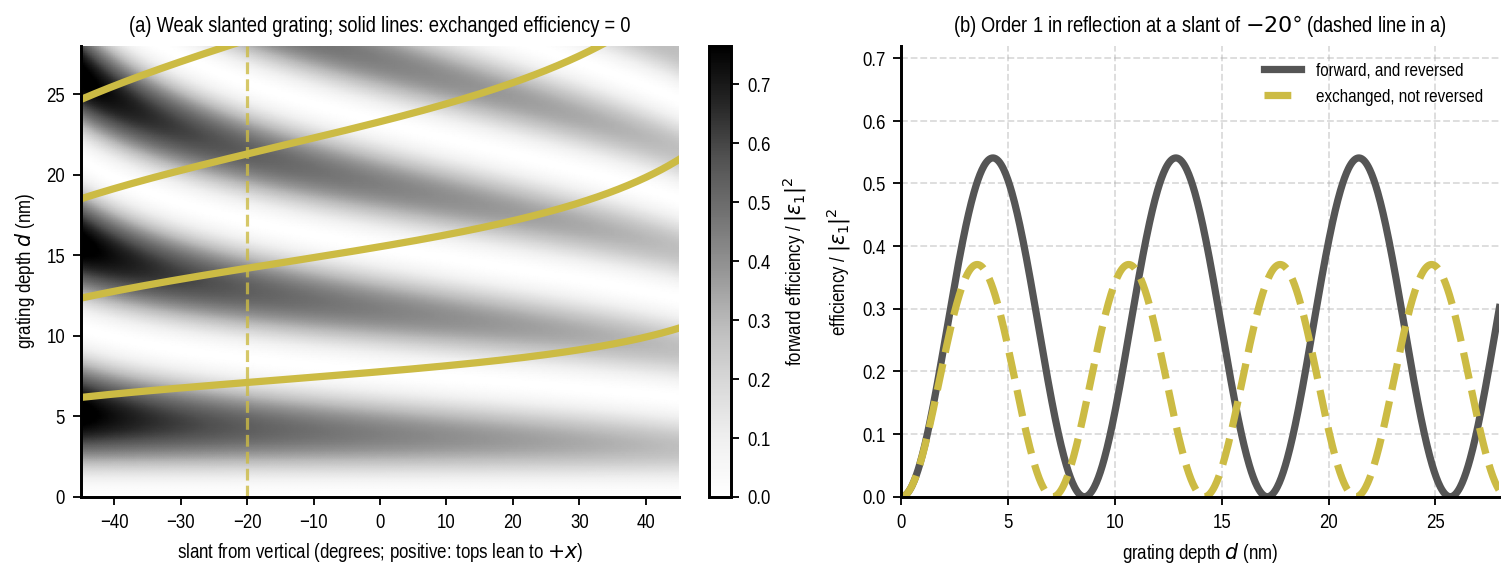

## Exercise

A weak, lossless reflection grating has a period of 30 nm and is used with s-polarized light of wavelength 13.5 nm. Its lines lean from the vertical by the slant angle. Three beam routes matter, with all angles measured from the surface normal:

- **Forward:** light enters at 11.5° and leaves in order 1 at 40.5°.
- **Reversed:** light is sent back along the outgoing ray and returns along the original incident ray.
- **Exchanged:** the two angles trade roles, but the light still travels towards $+x$. It enters at 40.5° and leaves at 11.5°.

The efficiencies were calculated to first order in the permittivity contrast, so each ray is scattered only once. They are given in units of $|\varepsilon_1|^2$, where $\varepsilon_1$ is the Fourier coefficient of the permittivity that feeds order 1. The map shows the forward efficiency.

**1.** The slant is fixed at −20°. Choose a depth between 5 and 28 nm that extinguishes the exchanged beam and leaves the forward beam as strong as possible. How strong does the exchanged beam become if the depth is wrong by 0.5 nm? Does your grating also protect the source from light returning along the outgoing ray?

**2.** A new process allows any slant between −30° and +30°, but no depth above 15 nm. Choose both values for the same purpose as in part 1.

**3.** Another user needs a grating with a slant of −20° and wants all three routes weak. Choose a depth between 5 and 28 nm that makes the strongest of the three as weak as possible.

## Solution

**1. Depth at fixed slant.** In panel (b), the dashed yellow curve touches zero at three depths within the allowed range. These are the only candidates. Go straight up from each to the grey curve: its height grows from the first candidate to the third. At the third, $d\approx21.3$ nm, the grey curve is practically at a maximum, about 0.54. That is the depth to choose.

The yellow curve has the form $h\sin^2(\pi d/\Lambda)$, with height $h\approx0.37$ and a spacing between zeros of $\Lambda\approx21.3/3=7.1$ nm. An error of 0.5 nm therefore gives

$$0.37\,\sin^2\!\left(\frac{\pi\times0.5}{7.1}\right)\approx0.018,$$

or about 3% of the forward efficiency. The leak would be the same at the other two zeros, but the forward beam is safest at the third. There the grey curve is nearly flat, whereas at the first two it is on a falling flank.

The source is not protected. The grey curve belongs to the reversed route as well, so returning light is diffracted back to the source with the full 0.54. This equality is reciprocity, and leaning the lines does not break it. The slant can separate forward from exchanged, but not forward from reversed.

**2. Slant and depth together.** In panel (a), every point on a solid yellow line extinguishes the exchanged beam. The task is to follow these lines, below 15 nm and within ±30°, to the darkest background.

The first line crosses only moderate grey in this range. At negative slants it runs along the upper edge of the lowest dark band, and at positive slants it enters the next band where that band is pale. The second line does better. Followed to the left, it drops below 15 nm and runs into the middle of the second dark band as the slant nears its limit. Choose

$$\text{slant}\approx-30^\circ,\qquad d\approx13.5\ \text{nm}.$$

The colour bar gives a forward efficiency of about 0.6. The grating is more than a third shallower than the one in part 1, and its forward beam is stronger.

The reason lies in how the depths interfere. Light scattered at different depths acquires different phases, and a leaning line adds a sideways shift that grows with depth. This shift changes the phase in opposite senses for the two routes. A stronger negative slant stretches the forward oscillation in depth and compresses the exchanged one. At −20°, the third exchanged zero has to wait for the third forward maximum:

$$3\Lambda_{\rm exchanged}\approx2.5\,\Lambda_{\rm forward}.$$

Near −30° the two oscillations differ enough for the match to come one cycle earlier:

$$2\Lambda_{\rm exchanged}\approx1.5\,\Lambda_{\rm forward}.$$

These zeros are exact only for single scattering. In a grating with stronger contrast, repeated scattering can shift or fill them, so the chosen values would then need a full calculation.

**3. All three routes weak.** Forward and reversed share the grey curve, so only two curves need comparing. At each depth, the higher one sets the strongest beam. The best place lies between the first yellow zero and the first grey zero after $d=0$. There the grey curve is still falling while the yellow one is already rising, so the higher of the two is lowest where they cross.

Choose $d\approx7.8$ nm. All three efficiencies are then about 0.04. The next-lowest crossing in the range, near 27 nm, is about three times as high. No depth in the range makes all three vanish, because the grey and yellow zeros never coincide there.